# Why does the overlap matrix of a mixed basis become nearly singular when the plane-wave cutoff is raised?

## Question

I want to describe a Cu 3d state in the Louie–Ho–Cohen mixed basis, that is, plane waves up to a cutoff together with Bloch sums of an atom-centred orbital. My radial function vanishes outside a sphere around the atom. The two kinds of basis function are not orthogonal, so the band energies follow from a generalized eigenvalue problem $Hc=ESc$ with an overlap matrix $S$.

What is the overlap between a plane wave and the Bloch sum, with all phases and normalization factors? What decides how close $S$ is to being singular, and how does its smallest eigenvalue depend on the cutoff? How accurately must I compute the overlaps for $S$ to stay positive definite?

## Answer

The controlling quantity is the part $\delta$ of the orbital's squared norm that is carried by plane waves above the cutoff. For a normalized orbital, $\delta$ is the Schur complement of the plane-wave block of $S$, and the smallest eigenvalue of $S$ is $1-\sqrt{1-\delta}$, which tends to $\delta/2$ as the cutoff grows. The derivation follows.

### 1. Premises and conventions

**Lattice.** The crystal has lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ with $e^{i\mathbf G\cdot\mathbf R}=1$, and a primitive cell of volume $\Omega$. The shortest nonzero lattice vector has length $d$. We fix a Bloch vector $\mathbf k$ and take inner products over one cell:

$$\langle g|h\rangle=\int_{\text{cell}}g^*(\mathbf r)\,h(\mathbf r)\,d^3r .$$

**Plane waves.** With $\mathbf Q=\mathbf k+\mathbf G$ and $Q=|\mathbf Q|$, the functions

$$e_{\mathbf G}(\mathbf r)=\frac{e^{i\mathbf Q\cdot\mathbf r}}{\sqrt\Omega}$$

are orthonormal. The basis contains the $N\ge1$ of them that have $Q\le Q_c$. The cutoff energy is $E_c=\hbar^2Q_c^2/2m_e$, where $m_e$ is the electron mass.

**Orbital.** Each cell has one site, at position $\boldsymbol\tau$, which carries the orbital

$$\phi(\mathbf r)=f(r)\,Y_{lm}(\hat{\mathbf r}),\qquad \int_0^{r_c}r^2f(r)^2\,dr=1 .$$

The spherical harmonics are orthonormal on the unit sphere and may be taken real or complex. The radial function $f$ is real and continuous and vanishes for $r\ge r_c$. We require $2r_c<d$, so that the spheres around different sites are disjoint.

**Bloch sum.** The localized basis function is

$$\Phi(\mathbf r)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,\phi(\mathbf r-\mathbf R-\boldsymbol\tau). \tag{1}$$

Shifting the summation index gives $\Phi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\Phi(\mathbf r)$, so $\Phi$ obeys the same boundary condition as the plane waves.

The norm of $\Phi$ is a double sum over lattice vectors. Terms with two different lattice vectors vanish, because the spheres are disjoint. In the remaining terms the phases cancel and the translated cells fill all space, so

$$\langle\Phi|\Phi\rangle=\sum_{\mathbf R}\int_{\text{cell}}|\phi(\mathbf r-\mathbf R-\boldsymbol\tau)|^2\,d^3r=\int|\phi|^2\,d^3r=1 . \tag{2}$$

By the same steps, Bloch sums built on different harmonics $Y_{lm}$ are orthogonal to each other.

### 2. Overlap of a plane wave with the Bloch sum

Define $b_{\mathbf G}=\langle e_{\mathbf G}|\Phi\rangle$. Inserting (1) gives

$$b_{\mathbf G}=\frac1{\sqrt\Omega}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\int_{\text{cell}}e^{-i\mathbf Q\cdot\mathbf r}\,\phi(\mathbf r-\mathbf R-\boldsymbol\tau)\,d^3r .$$

In each term substitute $\mathbf s=\mathbf r-\mathbf R-\boldsymbol\tau$. The phase factors become

$$e^{i\mathbf k\cdot\mathbf R}\,e^{-i\mathbf Q\cdot(\mathbf s+\mathbf R+\boldsymbol\tau)}=e^{-i\mathbf G\cdot\mathbf R}\,e^{-i\mathbf Q\cdot\boldsymbol\tau}\,e^{-i\mathbf Q\cdot\mathbf s},$$

and the first factor on the right equals 1. The integrand is now the same in every term, and the integration regions again fill all space. Hence

$$b_{\mathbf G}=\frac{e^{-i\mathbf Q\cdot\boldsymbol\tau}}{\sqrt\Omega}\int e^{-i\mathbf Q\cdot\mathbf s}\,f(s)\,Y_{lm}(\hat{\mathbf s})\,d^3s . \tag{3}$$

To separate the angles from the radius, use the Rayleigh expansion in spherical Bessel functions,

$$e^{-i\mathbf Q\cdot\mathbf s}=4\pi\sum_{l'm'}(-i)^{l'}j_{l'}(Qs)\,Y_{l'm'}(\hat{\mathbf Q})\,Y^*_{l'm'}(\hat{\mathbf s}).$$

It converges uniformly for $s\le r_c$, so it can be integrated term by term. Orthonormality of the harmonics selects $l'=l$ and $m'=m$, which leaves

$$\boxed{\,b_{\mathbf G}=\frac{4\pi}{\sqrt\Omega}\,(-i)^l\,Y_{lm}(\hat{\mathbf Q})\,e^{-i\mathbf Q\cdot\boldsymbol\tau}\,F(Q)\,} \tag{4}$$

with the radial transform

$$F(Q)=\int_0^{r_c}r^2\,j_l(Qr)\,f(r)\,dr . \tag{5}$$

The undefined direction at $Q=0$ causes no ambiguity: $j_l(0)=0$ for $l>0$, and $Y_{00}$ is a constant. The site position enters (4) through a phase, so $|b_{\mathbf G}|$ does not depend on it.

### 3. The Schur complement is the norm above the cutoff

Collect the $N$ overlaps with $Q\le Q_c$ in a column vector $b$, and put the plane waves first in the basis. By (2) and the orthonormality of the plane waves,

$$S=\begin{pmatrix}I&b\\ b^\dagger&1\end{pmatrix}, \tag{6}$$

where $I$ is the $N\times N$ unit matrix. The Schur complement of the block $I$ is

$$\delta=1-b^\dagger I^{-1}b=1-\sum_{Q\le Q_c}|b_{\mathbf G}|^2 . \tag{7}$$

Block elimination, which can be checked by multiplying out, gives

$$S=\begin{pmatrix}I&0\\ b^\dagger&1\end{pmatrix}\begin{pmatrix}I&0\\ 0&\delta\end{pmatrix}\begin{pmatrix}I&b\\ 0&1\end{pmatrix}. \tag{8}$$

The outer factors are adjoints of each other and have unit determinant. Therefore $\det S=\delta$, and positive definiteness of $S$ is equivalent to $\delta>0$.

The function $e^{-i\mathbf k\cdot\mathbf r}\Phi(\mathbf r)$ is lattice periodic and square integrable over the cell, and the $b_{\mathbf G}$ are its Fourier coefficients. Parseval's theorem then says that the sum of $|b_{\mathbf G}|^2$ over all reciprocal vectors equals $\langle\Phi|\Phi\rangle=1$. Subtracting the terms below the cutoff turns (7) into

$$\boxed{\,\delta=\sum_{Q>Q_c}|b_{\mathbf G}|^2=\frac{16\pi^2}{\Omega}\sum_{Q>Q_c}|Y_{lm}(\hat{\mathbf Q})|^2F(Q)^2\,} \tag{9}$$

Equivalently, let $P$ project onto the plane waves of the basis, and let

$$\chi=\Phi-P\Phi=\sum_{Q>Q_c}b_{\mathbf G}\,e_{\mathbf G}$$

be the part of the orbital that they cannot represent. Then $\delta=\langle\chi|\chi\rangle$.

Two consequences follow. First, $\delta$ is the tail of a convergent series of non-negative terms. It cannot increase with the cutoff, and it tends to zero as $Q_c\to\infty$.

Second, $\delta$ is strictly positive at every finite cutoff. If it were zero, $\Phi$ would be a finite sum of plane waves and hence an analytic function of position. But $\Phi$ vanishes in the open region between the spheres, and an analytic function that vanishes on an open set vanishes everywhere. That contradicts (2). So $S$ is positive definite at each finite cutoff, while its determinant tends to zero.

### 4. The eigenvalues of the overlap matrix

Put $\beta=\sqrt{b^\dagger b}=\sqrt{1-\delta}$. If $\beta=0$, then $S$ is the unit matrix. Otherwise define the unit vector $u=b/\beta$.

For any $N$-component vector $x$ orthogonal to $u$, equation (6) gives

$$S\begin{pmatrix}x\\0\end{pmatrix}=\begin{pmatrix}x\\ b^\dagger x\end{pmatrix}=\begin{pmatrix}x\\0\end{pmatrix}.$$

This accounts for $N-1$ eigenvalues equal to 1. The remaining two-dimensional space is spanned by $(u,0)$ and $(0,1)$, and in it $S$ acts as

$$\begin{pmatrix}1&\beta\\ \beta&1\end{pmatrix}.$$

The last two eigenvalues and their normalized eigenvectors are therefore

$$\lambda_\pm=1\pm\sqrt{1-\delta},\qquad v_\pm=\frac1{\sqrt2}\begin{pmatrix}\pm u\\ 1\end{pmatrix}. \tag{10}$$

The product of all eigenvalues is $\lambda_+\lambda_-=\delta$, in agreement with (8). Dividing $\delta$ by $\lambda_+$ and expanding the square root gives the smallest eigenvalue:

$$\boxed{\,\lambda_-=\frac{\delta}{1+\sqrt{1-\delta}}=\frac\delta2+\frac{\delta^2}{8}+O(\delta^3)\,} \tag{11}$$

The denominator lies between 1 and 2, so $\delta/2\le\lambda_-\le\delta$ at any cutoff. The condition number, defined as the ratio of the largest to the smallest eigenvalue, is

$$\kappa=\frac{\lambda_+}{\lambda_-}=\frac{\left(1+\sqrt{1-\delta}\right)^2}{\delta},\qquad \kappa\,\delta\to4\quad\text{as }\delta\to0 . \tag{12}$$

The eigenvector $v_-$ identifies the combination of basis functions that nearly vanishes. It is the difference between the orbital and its normalized plane-wave copy:

$$\psi=\frac1{\sqrt2}\left(\Phi-\frac{P\Phi}{\beta}\right)=\frac1{\sqrt2}\left(\chi-(1-\beta)\frac{P\Phi}{\beta}\right).$$

The two terms in the last bracket are orthogonal, with squared norms $\delta$ and $(1-\beta)^2=\lambda_-^2$. Since $\langle\psi|\psi\rangle=v_-^\dagger Sv_-=\lambda_-$, we obtain

$$\lambda_-=\frac\delta2+\frac{\lambda_-^2}{2}.$$

The factor $1/2$ thus arises because a coefficient vector of unit length puts half its weight on the orbital and half on the plane waves that cancel it.

This factor depends on the normalization (2). If the orbital is rescaled to squared norm $\sigma$, the two-dimensional block has trace $1+\sigma$ and determinant $\sigma\delta$. As $\delta\to0$ its larger eigenvalue tends to $1+\sigma$, so the smaller one approaches $\sigma\delta/(1+\sigma)$.

### 5. A whole shell of orbitals

Now include all $2l+1$ Bloch sums of the shell, which are orthonormal by section 1. The vector $b$ becomes a matrix $B$ with one column (4) for each $m$, and the corner element of (6) becomes a unit matrix. Parseval's theorem, applied to each pair of orbitals, gives the Schur complement

$$\Delta=I_{2l+1}-B^\dagger B,\qquad \Delta_{mm'}=\sum_{Q>Q_c}b^*_{\mathbf Gm}\,b_{\mathbf Gm'} .$$

Let $w_i$ be orthonormal eigenvectors of $\Delta$ with eigenvalues $\delta_i$. Each $\delta_i$ is the squared norm above the cutoff of one normalized combination of the orbitals, so $0<\delta_i\le1$ by the argument of section 3.

For $\delta_i<1$ define $\beta_i=\sqrt{1-\delta_i}$ and $u_i=Bw_i/\beta_i$. Because $B^\dagger Bw_i=\beta_i^2w_i$, the $u_i$ are orthonormal and satisfy $B^\dagger u_i=\beta_iw_i$. Each pair $(u_i,0)$, $(0,w_i)$ therefore spans a two-dimensional block of the form found in section 4, with eigenvalues

$$\lambda_{i,\pm}=1\pm\sqrt{1-\delta_i}.$$

On the orthogonal complement of these blocks, $S$ acts as the identity. Equation (11) thus holds for the shell, with $\delta$ replaced by the smallest $\delta_i$.

By the Rayleigh–Ritz principle, the smallest eigenvalue of $\Delta$ is no larger than any of its diagonal elements. The value of $\lambda_-$ for a single orbital is therefore an upper bound on the smallest eigenvalue for the whole shell.

### 6. Dependence on the cutoff

The lattice sum (9) depends on $\mathbf k$. Its average $\bar\delta$ over the Brillouin zone reduces to a radial integral. The zone has volume $(2\pi)^3/\Omega$, and $\mathbf k+\mathbf G$ covers reciprocal space once as $\mathbf k$ runs over the zone and $\mathbf G$ over the reciprocal lattice. Hence

$$\bar\delta=\frac{\Omega}{(2\pi)^3}\,\frac{16\pi^2}{\Omega}\int_{Q>Q_c}|Y_{lm}(\hat{\mathbf Q})|^2F(Q)^2\,d^3Q=\frac2\pi\int_{Q_c}^\infty Q^2F(Q)^2\,dQ . \tag{13}$$

This average is independent of $m$ and of the lattice, and it equals 1 at $Q_c=0$. Averaging the bounds below (11) shows that the zone average of $\lambda_-$ lies between $\bar\delta/2$ and $\bar\delta$.

To evaluate (13), choose the nodeless confined function

$$f(r)=\frac{x^l\,(1-x^2)^\nu}{\sqrt{\mathcal N\,r_c^3}},\qquad x=\frac r{r_c}\le1, \tag{14}$$

where $\nu$ is a positive integer. The substitution $t=x^2$ turns the normalization integral into Euler's beta integral:

$$\mathcal N=\int_0^1x^{2l+2}(1-x^2)^{2\nu}\,dx=\frac{\Gamma(l+\tfrac32)\,\Gamma(2\nu+1)}{2\,\Gamma(l+2\nu+\tfrac52)} .$$

With $q=Qr_c$, the transform (5) is $F=\sqrt{r_c^3/\mathcal N}\;K_{l,\nu}(q)$, where

$$K_{l,\nu}(q)=\int_0^1x^{l+2}(1-x^2)^\nu\,j_l(qx)\,dx .$$

The Bessel recurrence

$$\frac{d}{dx}\left[x^{l+2}j_{l+1}(qx)\right]=q\,x^{l+2}j_l(qx)$$

gives $K_{l,0}=j_{l+1}(q)/q$ directly. For $\nu\ge1$ it allows an integration by parts whose boundary terms vanish at both ends, with the result $K_{l,\nu}=(2\nu/q)\,K_{l+1,\nu-1}$. Applying this step $\nu$ times yields

$$F(Q)=\sqrt{\frac{r_c^3}{\mathcal N}}\;2^\nu\,\nu!\;\frac{j_L(q)}{q^{\nu+1}},\qquad L=l+\nu+1 . \tag{15}$$

Insert (15) into (13) and write $q_c=Q_cr_c$:

$$\bar\delta=C\int_{q_c}^\infty\frac{j_L(q)^2}{q^{2\nu}}\,dq,\qquad C=\frac{2\,(2^\nu\nu!)^2}{\pi\,\mathcal N}. \tag{16}$$

For large argument,

$$j_L(q)^2=\frac{1-\cos(2q-L\pi)}{2q^2}+O(q^{-3}).$$

The non-oscillating term contributes $q_c^{-2\nu-1}/[2(2\nu+1)]$ to the integral in (16). The cosine term is $O(q_c^{-2\nu-2})$ after one integration by parts, and the remainder is of that order too. Therefore

$$\bar\delta=\frac{C}{2(2\nu+1)}\;q_c^{-(2\nu+1)}\left[1+O(q_c^{-1})\right]. \tag{17}$$

At fixed $r_c$, the zone-averaged smallest eigenvalue thus falls in proportion to $E_c^{-(\nu+1/2)}$, within the bounds given below (13). The function (14) vanishes at the sphere boundary as $(r_c-r)^\nu$, so a smoother confinement gives a steeper asymptotic approach to linear dependence.

### 7. The accuracy needed in the overlaps

By Weyl's inequality, a Hermitian error in $S$ shifts each eigenvalue by at most the spectral norm of that error. An error of norm below $\lambda_-$ therefore leaves $S$ positive definite. This bound is attained, since subtracting $\lambda_-v_-v_-^\dagger$ makes $S$ singular.

As a specific error, suppose that every overlap is multiplied by $1+\varepsilon$, with $\varepsilon>0$, while the diagonal of $S$ stays equal to 1. The Schur complement (7) becomes

$$\delta'=1-(1+\varepsilon)^2(1-\delta).$$

It reaches zero at

$$\varepsilon_*=\frac1{\sqrt{1-\delta}}-1=\frac\delta2+O(\delta^2), \tag{18}$$

and for larger $\varepsilon$ the computed matrix has a negative eigenvalue.

The small eigenvalue can be removed without changing the space spanned by the basis. Replace $\Phi$ by $\chi/\sqrt\delta$, which corresponds to the transformation

$$T=\begin{pmatrix}I&-b/\sqrt\delta\\ 0&1/\sqrt\delta\end{pmatrix}.$$

Equation (8) shows that $T^\dagger ST$ is the unit matrix. Since $T$ is invertible, $T^\dagger HT$ has the same eigenvalues as the problem $Hc=ESc$.

This transformation needs $\delta$ as an input. If $\delta$ is obtained from the subtraction (7), the error above changes it by the relative amount $-(2\varepsilon+\varepsilon^2)(1-\delta)/\delta$. If it is obtained from the sum of positive terms (9), the same error changes it by the relative amount $2\varepsilon+\varepsilon^2$, with no factor $1/\delta$.

### 8. Numerical illustration: a confined Cu 3d orbital

Take a model of copper with an fcc lattice and one site per cell at $\boldsymbol\tau=0$. The 3d orbital is represented by (14) with $l=2$. The assumed parameters are a cubic lattice constant $a$ = 3.6 Å, a confinement radius $r_c$ = 1.0 Å and an exponent $\nu$ = 4. All numbers below belong to this model.

The cell volume is $\Omega=a^3/4$ = 11.7 Å³. The nearest-neighbour distance is $d=a/\sqrt2$ = 2.55 Å, which exceeds $2r_c$ as required. In (15) and (16) we have $L=7$, $\mathcal N$ = 4.90 × 10⁻⁴ and $C$ = 1.92 × 10⁸.

Choose $\mathbf k=0$ and the $d_{xy}$ orbital, whose real harmonic is $\sqrt{15/4\pi}\;Q_xQ_y/Q^2$. The reciprocal vectors are $\mathbf G=(2\pi/a)(n_1,n_2,n_3)$, with the three integers all even or all odd. With $n^2=n_1^2+n_2^2+n_3^2$, equations (4) and (15) give

$$|b_{\mathbf G}|^2=\frac{30\pi^2\,C\,r_c^3}{\Omega}\;\frac{n_1^2n_2^2}{n^4}\;\frac{j_7(q)^2}{q^{10}},\qquad q=\frac{2\pi r_c\,n}{a},$$

and the overlap with $\mathbf G=0$ vanishes. Summing up to the cutoff gives $\delta$ by (7), and then $\lambda_-$ and $\kappa$ by (11) and (12). The last column of the table is the zone average (16); the other results refer to $\mathbf k=0$.

| $E_c$ (eV) | $N$ | $\delta$ | $\lambda_-$ | $2\lambda_-/\delta$ | $\kappa$ | $\bar\delta$ |
|---|---|---|---|---|---|---|
| 200 | 65 | 0.442 | 0.253 | 1.144788 | 6.91 | 0.343 |
| 400 | 181 | 0.0198 | 0.00994 | 1.004994 | 200 | 0.00888 |
| 800 | 609 | 2.43 × 10⁻⁴ | 1.21 × 10⁻⁴ | 1.000061 | 1.65 × 10⁴ | 2.97 × 10⁻⁴ |
| 1600 | 1687 | 2.04 × 10⁻⁵ | 1.02 × 10⁻⁵ | 1.000005 | 1.96 × 10⁵ | 1.96 × 10⁻⁵ |

The ratio $2\lambda_-/\delta$ decreases towards 1 down the table, as (11) requires. At the highest cutoff, $q_c$ = 20.5, and the leading term of (17) gives 1.67 × 10⁻⁵, compared with 1.96 × 10⁻⁵ from the full integral (16).

The squared norm above the cutoff, both $\delta$ at $\mathbf k=0$ and the zone average $\bar\delta$, is plotted with $\lambda_-$ against $E_c$ on logarithmic axes for the four cutoffs of the table, with $r_c$ = 1.0 Å and $\nu$ = 4. The straight line is the leading term of (17), proportional to $E_c^{-(\nu+1/2)}$, which the zone average follows to within a factor of 2 while falling by about four orders of magnitude. The smallest eigenvalue falls in step with $\delta$ and lies close to $\delta/2$ from 400 eV upwards.

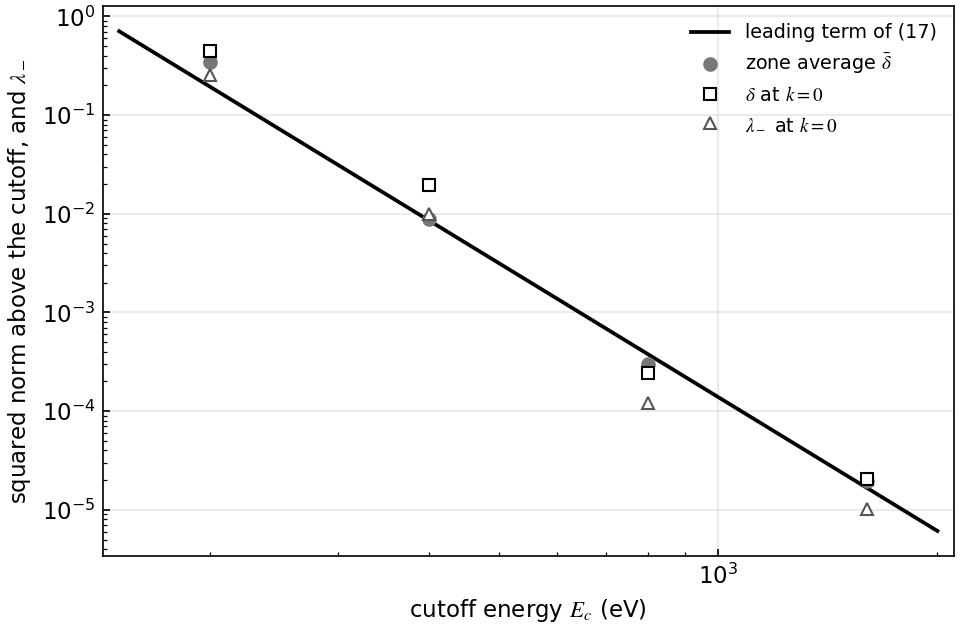

At $\mathbf k=0$ and 200 eV, a fraction 0.442 of the orbital's squared norm lies above the cutoff, and by (18) it takes a uniform relative overestimate of 0.339 in the overlaps to make $S$ singular. At 1600 eV that fraction is 2.04 × 10⁻⁵, the smallest eigenvalue is 1.02 × 10⁻⁵, and a relative overestimate of 1.02 × 10⁻⁵ is enough.